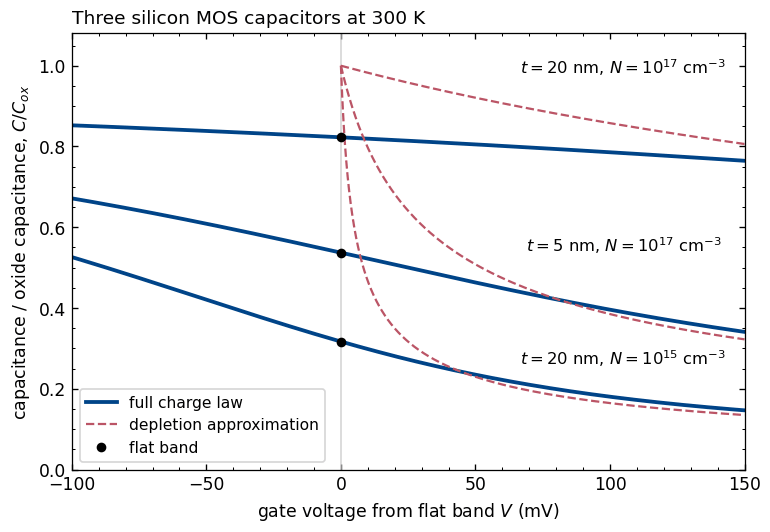

> **Q:** I have two p-type silicon test wafers, both with 20 nm of oxide, one doped at $10^{17}$ cm$^{-3}$ and the other at $10^{15}$ cm$^{-3}$. I need the flat-band voltage to about 10 mV. With flat bands there is no depletion layer, so I planned to look for the voltage where the capacitance reaches the oxide value $C_{ox}$. The heavily doped wafer stays closer to $C_{ox}$, so I'd use that one. Is this how to read the plot?

**A:** No. I'd change both the criterion and the wafer.

**Where flat band sits**

Your criterion describes the dashed curves: all three start at $C/C_{ox}=1$ at zero voltage. They treat the silicon as a layer emptied of holes with a sharp edge, and at flat band that layer has zero thickness.

The solid curves use the full classical charge law for uniformly doped silicon, with no charge at the oxide interface. Their flat-band points are the black dots, all below 1. Follow the lowest solid curve, your lightly doped wafer, to the left edge. At −100 mV it has only just passed half of $C_{ox}$. Waiting for it to reach $C_{ox}$ would put you more than 100 mV off.

The missing capacitance comes from the holes. Flat bands mean that the silicon is neutral, but it still has to answer a small change in gate voltage. The holes do this over a depth $L$, the Debye length, so the silicon acts like a slab of that thickness in series with the oxide. Silicon's permittivity is three times that of the oxide, so the slab counts as $L/3$ of oxide:

$$\frac{C}{C_{ox}}=\frac{t}{t+L/3}$$

where $t$ is the oxide thickness.

You can get $L$ from the dots. The top one is at about 0.82, which gives

$$L=3\times20\ \text{nm}\times\left(\frac{1}{0.82}-1\right)\approx13\ \text{nm}.$$

Now do the same with the middle dot, using $t=5$ nm. The height is very different, but the depth should agree to about a nanometre, because the doping is the same.

$L$ varies as $1/\sqrt N$, where $N$ is the doping. Your lightly doped wafer therefore has $L\approx130$ nm, equivalent to about 43 nm of oxide. The expected ratio is $20/(20+43)$; compare that with the lowest dot.

**Getting the voltage**

Calculate this target height for your wafer, divide your measured curve by $C_{ox}$, and read the voltage where it crosses the target. Don't look for a kink: the solid curves pass smoothly through their dots.

This also works when fixed charge at the oxide interface has moved your curve sideways. Such charge changes the flat-band voltage, but not the capacitance at flat band.

**Which wafer?**

For a voltage, what counts is the slope at the dot. Between −50 and +50 mV, the top solid curve falls by only about 0.03. An error of 0.01 in the ratio therefore becomes about 30 mV, already too much for you. Take the same two readings on the lowest curve, and you'll find that the same error costs only about 5 mV.

The wafer whose flat-band capacitance is closest to $C_{ox}$ is thus the poorer one for locating flat band. Its silicon contributes little to the total, so changes in the silicon barely show.

Uncertain doping points the same way. If the true doping is 10% higher than you think, $L$ is about 5% shorter. The target rises by roughly 0.007 for the heavily doped wafer and 0.01 for the other. With the slopes above, that is about 20 mV against 5 mV.

**One thing that can reverse the choice**

Interface traps that fill and empty with the measuring signal add their own capacitance in parallel with the silicon. The lightly doped silicon has a flat-band capacitance of only about 0.08 µF/cm², so it is easily disturbed. A trap density of $10^{11}$ cm$^{-2}$ eV$^{-1}$ adds 0.016 µF/cm². That raises its flat-band ratio by about 0.04. The curve then has to fall back to the trap-free target, and it flattens on the way, so you'd read flat band nearly 30 mV too high. On the heavily doped wafer, the same traps cost only about 10 mV.

So I'd use the **lightly doped wafer, measured at a frequency high enough that the traps can't follow**. Repeat the measurement at a higher frequency: if the capacitance near your target still drops, traps may still be contributing, and 10 mV isn't yet justified.

The classical model has a limit here too. Holes avoid the oxide wall, leaving a layer roughly 2 nm thick short of holes. For the middle capacitor, a rough estimate puts the resulting voltage error at around 20 mV. Those 2 nm matter much less beside a response depth of 130 nm, which is another reason to prefer the lightly doped wafer.